\section*{Activation budget of a refresh window}

\subsection*{1. Premises and conventions}

A victim row V lies between two neighbours A and B in one DRAM bank. A and B are the aggressors. The question is whether activations of A and B can flip a bit of V between two refreshes of V.

\begin{itemize}
\item \textbf{Bank.} At most one row of the bank is open at a time. An activation opens a row, which stays open for a hold time $t_{\mathrm{on}}\ge t_{\mathrm{RAS}}$. Precharge then takes $t_{\mathrm{RP}}$, and the next activation may follow at once.
\item \textbf{Refresh.} A refresh command starts every $t_{\mathrm{REFI}}$ and blocks the bank for $t_{\mathrm{RFC}}$. The bank must be precharged when the command starts. No command is postponed or advanced.
\item \textbf{Window.} Every $M$-th command refreshes V, so $t_{\mathrm{REFW}}=M\,t_{\mathrm{REFI}}$. This refresh sets the dose of V to zero. V is not activated in between.
\item \textbf{Dose.} One activation of A adds a dose $d_A$ to V, and one of B adds $d_B$. Both depend on the hold time. Doses add, whatever the order of the activations. Other rows, and openings inside refresh commands, add nothing.
\item \textbf{Flip.} The first bit of V flips when the dose $D$ reaches 1.
\item \textbf{Threshold count.} $H=1/d$ is the number of activations of one neighbour that flips V while the other neighbour stays idle. It belongs to a stated hold time.
\end{itemize}

The cycle time, and its smallest value, are
\begin{equation}
t_c=t_{\mathrm{on}}+t_{\mathrm{RP}},\qquad t_{\mathrm{RC}}=t_{\mathrm{RAS}}+t_{\mathrm{RP}} .
\label{eq:cycle}
\end{equation}

\textbf{Setting.} Each activation holds its row open for 1000~ns. The other parameters are those of a model bank:

\begin{center}
\begin{tabular}{lll}
quantity & value & status\\ \hline
$t_{\mathrm{on}}$ & 1000 ns & given\\
$t_{\mathrm{REFW}}$ & 64 ms & assumed\\
$M$ & 8192 & assumed\\
$t_{\mathrm{RFC}}$ & 350 ns & assumed\\
$t_{\mathrm{RAS}}$ & 35 ns & assumed\\
$t_{\mathrm{RP}}$ & 15 ns & assumed\\
$H$ at the given $t_{\mathrm{on}}$, either side & 80000 & assumed
\end{tabular}
\end{center}

It follows that $t_{\mathrm{REFI}}=7812.5$~ns and $t_c=1015$~ns. All numerical results below are results of this model.

\subsection*{2. Attempt (WRONG)}

\textbf{This attempt contains an error, and its answer is wrong.}

\textbf{W1.} Between two refresh commands the bank is free for
\begin{equation}
g=t_{\mathrm{REFI}}-t_{\mathrm{RFC}}=7462.5\ \mathrm{ns}.
\label{eq:gap}
\end{equation}

\textbf{W2.} One such gap holds this number of whole cycles:
\begin{equation}
n=\left\lfloor \frac{g}{t_c}\right\rfloor=7.
\label{eq:n}
\end{equation}

\textbf{W3.} The window of V contains $M$ gaps, so a row can be activated
\begin{equation}
N=M\,n=57344
\label{eq:N}
\end{equation}
times.

\textbf{W4.} This holds for A, and it holds for B. Therefore
\begin{equation}
n_A=N,\qquad n_B=N .
\label{eq:slip}
\end{equation}

\textbf{W5.} Both neighbours act on V with $d_A=d_B=1/H$, so
\begin{equation}
D_{\mathrm{wrong}}=\frac{n_A+n_B}{H}=\frac{2N}{H}=1.43.
\label{eq:wrongdose}
\end{equation}

\textbf{Wrong answer.} V receives up to 114688 activations per window. The dose exceeds 1, so a bit of V can flip.

\subsection*{3. Symptom}

Add up the time which the claimed activations need.

\begin{itemize}
\item \textbf{One interval.} The claim puts $2n=14$ activations into each gap. Their hold times alone sum to 14000~ns. The whole refresh interval lasts 7812.5~ns. Two rows of the bank would have to be open at once, against the first premise.
\item \textbf{One window.} The claimed cycles take $2N\,t_c=116.4$~ms. The window lasts 64~ms.
\end{itemize}

The claimed cycles overfill the gap for other parameters too. Let at least one cycle fit into a gap, so that $n\ge 1$. Then $2n\ge n+1$, and the definition of the floor gives $n+1>g/t_c$. Hence
\begin{equation}
2n\,t_c>g\qquad (n\ge 1).
\label{eq:symptom}
\end{equation}
The doubled count overfills the gap for every hold time whose full cycle $t_c$ fits into it.

\subsection*{4. The faulty line}

The faulty line is W4, equation~(\ref{eq:slip}). Steps W1 to W3 are correct for the activations of the bank as a whole.

\begin{itemize}
\item ``A can be activated $N$ times'' is true. The schedule that achieves it gives every cycle to A.
\item ``B can be activated $N$ times'' is true. The schedule that achieves it gives every cycle to B.
\item ``Both in the same window'' does not follow, because the two schedules differ.
\end{itemize}

Suppose A takes its $n$ cycles in a gap. The time left over is
\begin{equation}
g-n\,t_c=357.5\ \mathrm{ns}<t_c ,
\label{eq:left}
\end{equation}
which has no room for a cycle of B. So $n_A=N$ forces $n_B=0$. The slip replaces the maximum of a sum by the sum of two maxima.

\subsection*{5. Mended derivation}

\textbf{Step 1: shared time.} Let $a_j$ and $b_j$ be the numbers of activations of A and B in gap $j$. Their cycles do not overlap, and all of them end before the next refresh command. Thus
\begin{equation}
(a_j+b_j)\,t_c\le g .
\label{eq:share}
\end{equation}

\textbf{Step 2: whole cycles.} The sum $a_j+b_j$ is an integer, so $a_j+b_j\le\lfloor g/t_c\rfloor=n$.

\textbf{Step 3: sum over the window.} Between the end of one refresh of V and the start of the next there are $M$ gaps, separated by $M-1$ other refresh commands. Summation over the gaps gives
\begin{equation}
n_A+n_B\le N=\frac{t_{\mathrm{REFW}}}{t_{\mathrm{REFI}}}
\left\lfloor\frac{t_{\mathrm{REFI}}-t_{\mathrm{RFC}}}{t_{\mathrm{on}}+t_{\mathrm{RP}}}\right\rfloor .
\label{eq:budget}
\end{equation}

\textbf{Step 4: the bound is reached.} Start the first cycle of each gap when the refresh ends, and run $n$ cycles back to back. This gives $N$ activations in total. If A and B alternate, and the alternation continues across gaps, two successive gaps contain $n$ activations of each row. For even $M$ each row then receives
\begin{equation}
n_A=n_B=\frac{N}{2}=28672.
\label{eq:half}
\end{equation}

\textbf{Step 5: bound without the floor.} Since $\lfloor x\rfloor\le x$,
\begin{equation}
N\le\frac{t_{\mathrm{REFW}}}{t_c}\left(1-\frac{t_{\mathrm{RFC}}}{t_{\mathrm{REFI}}}\right)=60229.
\label{eq:smooth}
\end{equation}
The right-hand side lies 5.0 per cent above $N$ here, because the remainder (\ref{eq:left}) of each gap stays unused.

\textbf{Step 6: largest dose.} At a common hold time,
\begin{equation}
D=n_A d_A+n_B d_B\le (n_A+n_B)\max(d_A,d_B)\le N\max(d_A,d_B).
\label{eq:dose}
\end{equation}
Equality holds when all $N$ activations go to the row with the larger $d$. For $d_A=d_B=1/H$ every split of the $N$ activations gives the same dose:
\begin{equation}
D_{\max}=\frac{N}{H}=0.717.
\label{eq:right}
\end{equation}

\textbf{Answer.} V receives at most 57344 activations per window, from both sides together. The dose stays below 1, so no bit of V flips at this hold time.

\textbf{Criterion at a common hold time.} Let $H_{\min}$ be the smaller of the threshold counts of the two sides, taken at the hold time in use. V cannot flip if and only if
\begin{equation}
H_{\min}(t_{\mathrm{on}})>N(t_{\mathrm{on}}).
\label{eq:criterion}
\end{equation}

\subsection*{6. Size of the error}

\begin{center}
\begin{tabular}{lll}
 & wrong & mended\\ \hline
activations of A and B per gap & 14 & 7\\
activations of A and B per window & 114688 & 57344\\
largest dose & 1.43 & 0.717\\
can V flip? & yes & no
\end{tabular}
\end{center}

The count is too large by 57344 activations, a factor of 2. The verdict is reversed. With equal sides this happens for every threshold in the band
\begin{equation}
N<H\le 2N ,
\label{eq:band}
\end{equation}
and the assumed $H$ lies in it.

The plot below shows the wrong and the mended largest dose against the threshold count $H$ of two equal sides, with the hold time fixed at 1000 ns and the refresh parameters as in the setting. The mended dose falls to 1 at $H=N$, the wrong one only at $H=2N$. Between these two thresholds the curves lie on opposite sides of the flip line, as the two points at the assumed $H$ show.

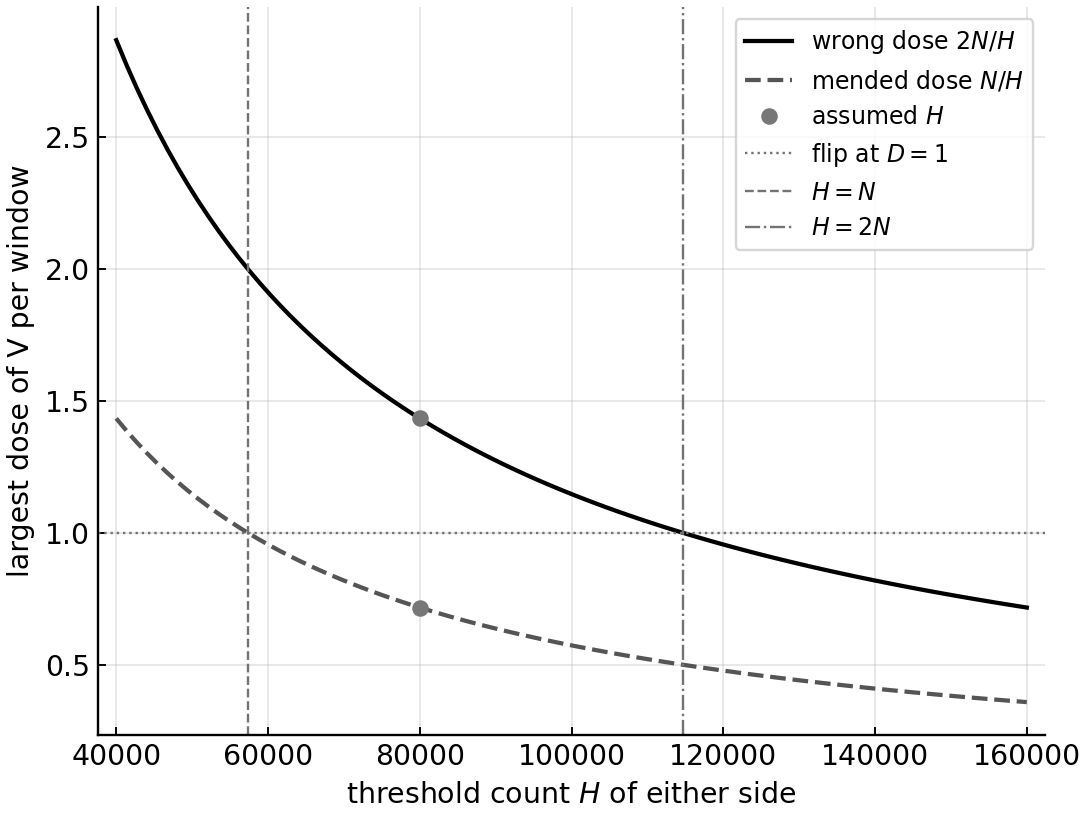

\textbf{Cost in refresh.} Keep $t_{\mathrm{REFI}}$ and $t_{\mathrm{RFC}}$ fixed and vary $M$. The condition $Mn<H$ allows
\begin{equation}
M<\frac{H}{n}=11428.6,
\label{eq:Mmax}
\end{equation}
which is a window shorter than 89.3~ms. The wrong count demands $M<H/(2n)$, a window shorter than 44.6~ms. The slip would therefore shorten the window of 64~ms without need.

\textbf{Unequal sides.} The slip gives $N(d_A+d_B)$ in place of $N\max(d_A,d_B)$. The ratio is
\begin{equation}
\frac{D_{\mathrm{wrong}}}{D_{\max}}=1+\frac{\min(d_A,d_B)}{\max(d_A,d_B)} ,
\label{eq:ratio}
\end{equation}
which lies between 1 and 2. Take $H_A=80000$ as before and an assumed $H_B=320000$. The ratio is then 1.25, and the wrong dose is 0.896. It is below 1, so the verdict comes out right although W4 is still false. The time sum of Section~3 exposes the slip in this case too.

\textbf{Thresholds counted per row.} Let $h$ be the count of \emph{each} row at which V flips when both rows are activated equally often. With equal sides, $2h/H=1$, so $h=H/2$. The matching budget per row is $N/2$, and
\begin{equation}
h>\frac{N}{2}\quad\Longleftrightarrow\quad H>N .
\label{eq:perrow}
\end{equation}
Comparing $h$ with $N$ is the same slip in another form. In the setting $h=40000$ lies below $N$ but above $N/2$, and V is safe.

\subsection*{7. The threshold must belong to the hold time}

At the shortest hold time, equation~(\ref{eq:budget}) gives $N(t_{\mathrm{RAS}})=1.22 \times 10^{6}$. Holding the row open for 1000~ns divides the budget by 21.3. The dose per activation may change as well, so a threshold measured at $t_{\mathrm{RAS}}$ does not by itself settle the case of long holds.

\textbf{Mixed hold times.} Let $d(t)$ be the larger of $d_A(t)$ and $d_B(t)$, let $H(t)=1/d(t)$, and let $T=Mg$ be the free time of the window. For activations with hold times $t_k$,
\begin{equation}
\sum_k (t_k+t_{\mathrm{RP}})\le T .
\label{eq:mixedtime}
\end{equation}
Suppose that for every permitted hold time, $t_{\mathrm{RAS}}\le t\le g-t_{\mathrm{RP}}$,
\begin{equation}
H(t)\,(t+t_{\mathrm{RP}})>T .
\label{eq:mixedcond}
\end{equation}
Then $d(t_k)<(t_k+t_{\mathrm{RP}})/T$ for each activation, and the sum gives
\begin{equation}
D\le\sum_k d(t_k)<\frac{1}{T}\sum_k(t_k+t_{\mathrm{RP}})\le 1 .
\label{eq:mixedproof}
\end{equation}
Condition~(\ref{eq:mixedcond}) thus excludes a flip for every mixture of hold times and every split between A and B.

\textbf{Which hold time is worst?} Assume $d(t)=\alpha+\beta t$ with $\alpha,\beta\ge 0$, not both zero. The dose per unit of bank time is $r(t)=d(t)/(t+t_{\mathrm{RP}})$, with
\begin{equation}
\frac{dr}{dt}=\frac{\beta t_{\mathrm{RP}}-\alpha}{(t+t_{\mathrm{RP}})^2} .
\label{eq:rate}
\end{equation}
\begin{itemize}
\item For $\alpha\ge\beta t_{\mathrm{RP}}$ the rate does not rise with $t$. If (\ref{eq:mixedcond}) holds at $t_{\mathrm{RAS}}$, it holds at every permitted $t$.
\item For $\alpha<\beta t_{\mathrm{RP}}$ the rate rises with $t$. A test at $t_{\mathrm{RAS}}$ can then pass while longer holds flip V.
\end{itemize}

\textbf{Example of the second case.} A second model cell has $\alpha=0$ and an assumed threshold of 1300000 at $t_{\mathrm{RAS}}$. This exceeds $N(t_{\mathrm{RAS}})$, so V is safe at the shortest hold. With $d\propto t$ the threshold at 1000~ns is
\begin{equation}
H(t_{\mathrm{on}})=H(t_{\mathrm{RAS}})\,\frac{t_{\mathrm{RAS}}}{t_{\mathrm{on}}}=45500<N(t_{\mathrm{on}})=57344.
\label{eq:second}
\end{equation}
The dose reaches 1.26, and V flips. This verdict uses the correct, shared budget.

\subsection*{8. Summary}

\begin{enumerate}
\item The budget $N(t_{\mathrm{on}})$ belongs to the bank. Its aggressors share it: $n_A+n_B\le N$.
\item At a common hold time, compare $N(t_{\mathrm{on}})$ with the smaller one-sided threshold at that hold time.
\item For mixed hold times, condition~(\ref{eq:mixedcond}) at every permitted hold time is sufficient for safety.
\item Check a claimed schedule by its time: cycles plus refresh must fit into $t_{\mathrm{REFW}}$, and the cycles of each gap must fit into $g$.
\end{enumerate}